# Torque at a Σ3–Σ3–Σ9 junction in multicrystalline silicon

## Problem

A straight triple line in multicrystalline silicon joins three grains A, B and C. Boundaries A|B and B|C are Σ3 twin boundaries, and boundary A|C is a Σ9 boundary. The polished surface is perpendicular to the triple line, so the angles between boundary traces on it are the dihedral angles of the junction. After an anneal, grooves have formed where the boundaries meet the surface. They are read far from the triple point, where each groove is straight and symmetric.

The readings below were made for this exercise and are rounded as data are. The quoted standard uncertainties include the rounding, and the three errors are independent.

| Reading | Value (degrees) | Standard uncertainty (degrees) |
|---|---|---|
| Groove angle $\psi_3$ at a Σ3 boundary | 177.2 | 0.4 |
| Groove angle $\psi_9$ at the Σ9 boundary | 162.6 | 0.6 |
| Angle $\omega$ between the two Σ3 traces, through grain B | 109.3 | 0.5 |

Each groove angle is measured through the vapour, from one surface to the other. The Σ9 trace lies on the backward extension of the bisector of $\omega$.

Premises:

- Junction and groove roots are in local equilibrium.
- The grain lattices keep their orientations, and the grains have equal free energy per volume.
- The energy per length of the triple line does not depend on its position.
- The surface energy $\gamma_s$ is isotropic.

Tasks:

1. Derive the equilibrium condition of the triple line, including torques.
2. Obtain its torque-free form and the groove law.
3. Use the crystallography to reduce the number of unknowns.
4. Infer $\gamma_3/\gamma_s$ and $\gamma_9/\gamma_s$, and test whether the junction can be torque-free.
5. Infer the torque and its uncertainty.
6. State what the torque implies for the energy cusp of the twin boundary.

## Solution

### 1. Virtual displacement of the triple line

Work in the plane perpendicular to the line. Boundary $i$ leaves the line at the angle $\theta_i$, counted counterclockwise. Define

$$
\mathbf t_i=(\cos\theta_i,\ \sin\theta_i),\qquad
\mathbf n_i=\frac{d\mathbf t_i}{d\theta_i}=(-\sin\theta_i,\ \cos\theta_i).
$$

The energy per area $\gamma_i(\theta_i)$ depends on the inclination of the boundary at fixed misorientation.

Consider a flat strip of boundary of width $\ell_i$, whose far edge is held fixed. Its energy per length of line is $F_i=\gamma_i(\theta_i)\,\ell_i$. If the line moves by $\delta\mathbf r$, the vector from line to far edge changes from $\ell_i\mathbf t_i$ to $\ell_i\mathbf t_i-\delta\mathbf r$. To first order,

$$
\delta \ell_i=-\mathbf t_i\cdot\delta\mathbf r,\qquad
\ell_i\,\delta\theta_i=-\mathbf n_i\cdot\delta\mathbf r .
$$

The first change shortens or lengthens the strip, and the second rotates it. Hence

$$
\delta F_i=\gamma_i\,\delta\ell_i+\frac{d\gamma_i}{d\theta_i}\,\ell_i\,\delta\theta_i
=-\Big(\gamma_i\mathbf t_i+\frac{d\gamma_i}{d\theta_i}\mathbf n_i\Big)\cdot\delta\mathbf r .
$$

The width $\ell_i$ has dropped out. For energies differentiable in $\theta_i$, equilibrium requires $\sum_i\delta F_i=0$ for every $\delta\mathbf r$, which gives Herring's condition:

$$
\boxed{\ \sum_{i=1}^{3}\Big(\gamma_i\mathbf t_i+\frac{d\gamma_i}{d\theta_i}\mathbf n_i\Big)=0\ }
$$

The plus sign belongs to the convention that $\mathbf t_i$ points away from the line and $\mathbf n_i$ points towards increasing $\theta_i$. Below, $\tau_i$ denotes the coefficient of $\mathbf n_i$, called the torque. It is an energy per area.

### 2. Torque-free form and groove law

Set all $\tau_i=0$ and number the boundaries counterclockwise. Let $\varphi_i$ be the dihedral angle opposite boundary $i$, that is, between the other two boundaries. The cross product of the condition with $\mathbf t_3$ removes $\gamma_3$ and leaves $\gamma_2\sin\varphi_1=\gamma_1\sin\varphi_2$. Repeating this with another boundary gives, for a junction whose boundaries are not collinear,

$$
\frac{\gamma_1}{\sin\varphi_1}=\frac{\gamma_2}{\sin\varphi_2}=\frac{\gamma_3}{\sin\varphi_3}.
$$

For equal energies the three sines are equal. Two of the angles then are either equal or add up to $\pi$. The second case would make the third angle $\pi$ and its sine zero, which contradicts equal nonzero sines. All three angles are therefore $2\pi/3$, or 120 degrees.

At a groove root the three interfaces are two surfaces and one boundary perpendicular to the original surface. Each surface makes the angle $\psi/2$ with the outward normal. A displacement of the root along this normal leaves the boundary in its own plane, so no boundary torque enters. The balance along the normal is

$$
\gamma_b=2\gamma_s\cos\frac{\psi}{2}.
$$

Parallel to the surface, the pulls of the two surfaces cancel, which is consistent with zero boundary torque about the groove line.

### 3. What the crystallography fixes

Describe directions in the cubic axes of grain B. Let the twin planes be $(111)$ and $(11\bar1)$, which share the direction $[1\bar10]$ of the triple line. The lattices of A and C follow from that of B by the reflections

$$
P_1=\frac13\begin{pmatrix}1&-2&-2\\-2&1&-2\\-2&-2&1\end{pmatrix},\qquad
P_2=\frac13\begin{pmatrix}1&-2&2\\-2&1&2\\2&2&1\end{pmatrix}.
$$

The cubic lattice has inversion symmetry, so each reflection is equivalent to a proper rotation. For a rotation between cubic lattices, Σ is the least positive integer that makes both the rotation matrix and its inverse integral. Here it is 3 for either twin. The relation between A and C is

$$
P_1P_2=\frac19\begin{pmatrix}1&-8&-4\\-8&1&-4\\4&4&-7\end{pmatrix},
$$

whose inverse is its transpose, and the integer is 9. Twins on these two different $\{111\}$ planes thus produce the Σ9 relation.

**Ideal angle.** The normals of the twin planes have the scalar product $1/3$. The planes therefore enclose either $\arccos(1/3)$ or its supplement, $\arccos(-1/3)$, which is 109.47 degrees. The measured $\omega$ agrees with the supplement within its standard uncertainty. The data are thus consistent with both twin boundaries lying on $\{111\}$ planes.

**Equal twin energies.** The reflection $M=\mathrm{diag}(1,1,-1)$ is a symmetry of the cubic lattice and satisfies $MP_1M=P_2$. It exchanges A with C and one twin boundary with the other. Both twins therefore have the same energy $\gamma_3$.

**No torque on Σ9.** The Σ9 boundary lies in the mirror plane of $M$. Reflection turns a boundary inclined by $+\delta$ to this plane into one inclined by $-\delta$ between the same two lattices. With the relative translation of the grains free to relax, both have the same energy. Taking $\gamma_9$ to be differentiable at this inclination, its slope there is zero and $\tau_9=0$.

Five unknowns remain: $\gamma_3/\gamma_s$, $\gamma_9/\gamma_s$, $\tau_1/\gamma_s$, $\tau_2/\gamma_s$ and the true $\omega$. Three readings and the two components of the junction balance determine them.

### 4. Boundary energies and the torque-free hypothesis

Write $r_3=\gamma_3/\gamma_s$ and $r_9=\gamma_9/\gamma_s$. The groove law and its derivative give

$$
r=2\cos\frac{\psi}{2},\qquad
\sigma_r=\sin\frac{\psi}{2}\;\sigma_\psi,\qquad
\frac{\sigma_r}{r}=\frac12\tan\frac{\psi}{2}\;\sigma_\psi ,
$$

with $\sigma_\psi$ in radians. The results are:

- $r_3$ = 0.0489 ± 0.0070, a relative uncertainty of 14 percent;
- $r_9$ = 0.3025 ± 0.0104, a relative uncertainty of 3.4 percent.

The tangent grows as $\psi$ approaches $\pi$. At equal angular uncertainty, the shallower groove therefore gives the larger relative error.

Now suppose that the junction were torque-free. The angle opposite Σ9 is $\omega$, and the angle opposite either twin is $\pi-\omega/2$. The sine law becomes

$$
\gamma_9=2\gamma_3\cos\frac{\omega}{2}.
$$

From the measured $\omega$ this would require $\gamma_9/\gamma_3$ = 1.16. The grooves give 6.19 instead.

A test that does not use $\omega$ follows from $\cos(\omega/2)\le1$. A torque-free symmetric junction requires $D=r_9-2r_3\le0$. The data give

$$
\sigma_D^2=\sigma_{r_9}^2+4\sigma_{r_3}^2,
$$

and $D$ = 0.205 ± 0.017. This lies 12 standard uncertainties above zero. Under the stated premises the torque-free hypothesis is rejected: two twin tensions without torque cannot hold the Σ9 boundary at any angle.

The pull of the two twin tensions stays below the Σ9 tension at every angle $\omega$, and even its largest value, at $\omega=0$, is only 0.098 $\gamma_s$. Both are plotted in units of $\gamma_s$ against $\omega$, with the energies held at the groove results $r_3$ = 0.0489 and $r_9$ = 0.3025. At the measured $\omega$, the gap between them is the part of the balance that the twin tensions leave open.

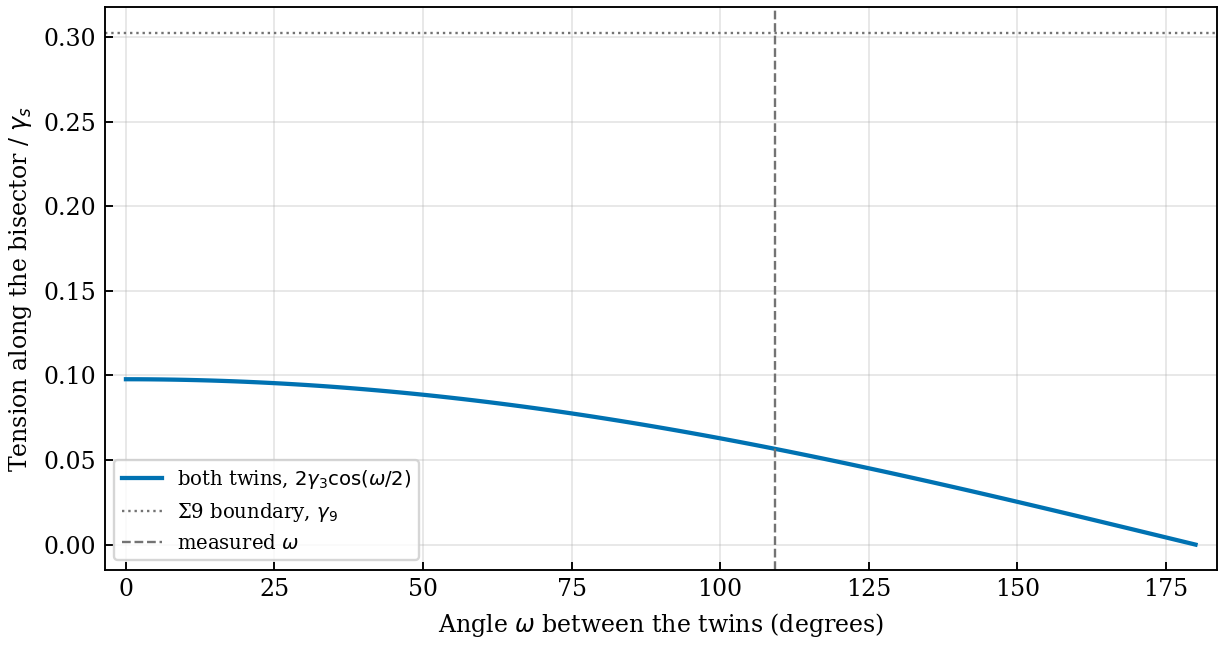

### 5. The torque and its uncertainty

Place the $x$ axis along the bisector of $\omega$, pointing into grain B. The twins leave at $\theta_1=\omega/2$ and $\theta_2=-\omega/2$, and the Σ9 boundary leaves at $\theta=\pi$. The components of the balance are

$$
\begin{aligned}
x:&\quad 2\gamma_3\cos\frac{\omega}{2}-(\tau_1-\tau_2)\sin\frac{\omega}{2}-\gamma_9=0,\\
y:&\quad (\tau_1+\tau_2)\cos\frac{\omega}{2}=0 .
\end{aligned}
$$

The second line gives $\tau_2=-\tau_1$. With $\tau_1=-T$ and $\tau_2=T$, the first line yields

$$
\boxed{\ T=\frac{\gamma_9-2\gamma_3\cos(\omega/2)}{2\sin(\omega/2)}\ }
$$

The data give $T/\gamma_s$ = 0.151. The positive sign means that the torque terms pull the line into grain B, against the tension of the Σ9 boundary. As a check, the twin tensions supply 0.0565 and the torques 0.2460 along $+x$, in units of $\gamma_s$. Together they balance $r_9$ = 0.3025.

**Propagation of errors.** Let $q=T/\gamma_s$. Differentiation of the boxed formula gives

$$
\frac{\partial q}{\partial r_3}=-\cot\frac{\omega}{2},\qquad
\frac{\partial q}{\partial r_9}=\frac{1}{2\sin(\omega/2)},\qquad
\frac{\partial q}{\partial\omega}=\frac{2r_3-r_9\cos(\omega/2)}{4\sin^2(\omega/2)} .
$$

For independent errors, to first order,

$$
\sigma_q^2=\cot^2\frac{\omega}{2}\,\sigma_{r_3}^2
+\frac{\sigma_{r_9}^2}{4\sin^2(\omega/2)}
+\Big(\frac{\partial q}{\partial\omega}\Big)^2\sigma_\omega^2 .
$$

| Source | Contribution to $\sigma_q$ | Share of variance (percent) |
|---|---|---|
| $\psi_3$ | 0.00495 | 37.8 |
| $\psi_9$ | 0.00635 | 62.1 |
| $\omega$ | 0.00025 | 0.1 |

The inferred torque is therefore

$T/\gamma_s$ = 0.151 ± 0.008.

Recomputing $q$ with each reading shifted up and down by its standard uncertainty reproduces each contribution to within one part in a thousand. The linear formula is thus sufficient for these contributions.

The angle $\omega$ contributes less than a tenth of what either groove angle contributes. Replacing the measured $\omega$ by the ideal angle of part 3 changes $q$ by less than $\sigma_q$. The largest contribution comes from $\psi_9$. Halving its uncertainty would lower $\sigma_q$ to 0.0059, whereas halving that of $\psi_3$ would lower it to 0.0068.

**Torque relative to the twin energy.** The ratio $T/\gamma_3=q/r_3$ needs the covariance, because $r_3$ also enters $q$:

$$
\mathrm{cov}(q,r_3)=-\cot\frac{\omega}{2}\;\sigma_{r_3}^2 .
$$

To first order,

$$
\Big(\frac{\sigma_{q/r_3}}{q/r_3}\Big)^2=
\frac{\sigma_q^2}{q^2}+\frac{\sigma_{r_3}^2}{r_3^2}
-\frac{2\,\mathrm{cov}(q,r_3)}{q\,r_3}.
$$

The covariance is negative, so the last term adds to the variance. The result is $T/\gamma_3$ = 3.09 ± 0.56. Omitting the covariance would give the smaller uncertainty 0.47.

### 6. Consequence for the twin-boundary cusp

Now model the twin energy as having a cusp at the $\{111\}$ plane. For a small inclination $\alpha$ from that plane,

$$
\gamma(\alpha)=\gamma_3+\kappa|\alpha|,\qquad \kappa>0 .
$$

The two sides have equal slopes because reflection in the twin plane exchanges $\alpha$ and $-\alpha$ while restoring the same pair of lattices. The derivative does not exist at $\alpha=0$, so part 1 must be restated there. The rotation of a twin boundary now costs $\kappa|\mathbf n_i\cdot\delta\mathbf r|$, and equilibrium requires $\delta F\ge0$ for every displacement.

Let $\mathbf V$ be the sum of the three tensions $\gamma_i\mathbf t_i$. Since $\mathbf n_1$ and $\mathbf n_2$ are not parallel, unique coefficients satisfy $\mathbf V+\tau_1\mathbf n_1+\tau_2\mathbf n_2=0$. They are the torques found in part 5. Substitution gives

$$
\delta F=\sum_{i=1}^{2}\big(\tau_i\,\mathbf n_i\cdot\delta\mathbf r+\kappa\,|\mathbf n_i\cdot\delta\mathbf r|\big).
$$

The two products $\mathbf n_i\cdot\delta\mathbf r$ can be chosen independently. Hence $\delta F\ge0$ for all displacements if and only if $|\tau_1|\le\kappa$ and $|\tau_2|\le\kappa$, that is,

$$
\boxed{\ \kappa\ \ge\ T\ }
$$

At a cusp the torque is thus a reaction, which takes the value that the balance demands up to the limit $\kappa$. The junction determines $T$ and sets a lower bound on $\kappa$, but it does not determine $\kappa$ itself. The central estimate of the bound is $\kappa/\gamma_s\ge$ 0.151. Lowered by two standard uncertainties, it is $\kappa/\gamma_s\ge$ 0.135.

## Summary of inferred parameters

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $\gamma_3/\gamma_s$ | 0.0489 | 0.0070 |
| $\gamma_9/\gamma_s$ | 0.3025 | 0.0104 |
| $T/\gamma_s$ | 0.151 | 0.008 |
| $T/\gamma_3$ | 3.09 | 0.56 |

These values follow from the exercise data and the premises listed in the problem, together with a Σ9 energy that is differentiable at its mirror plane.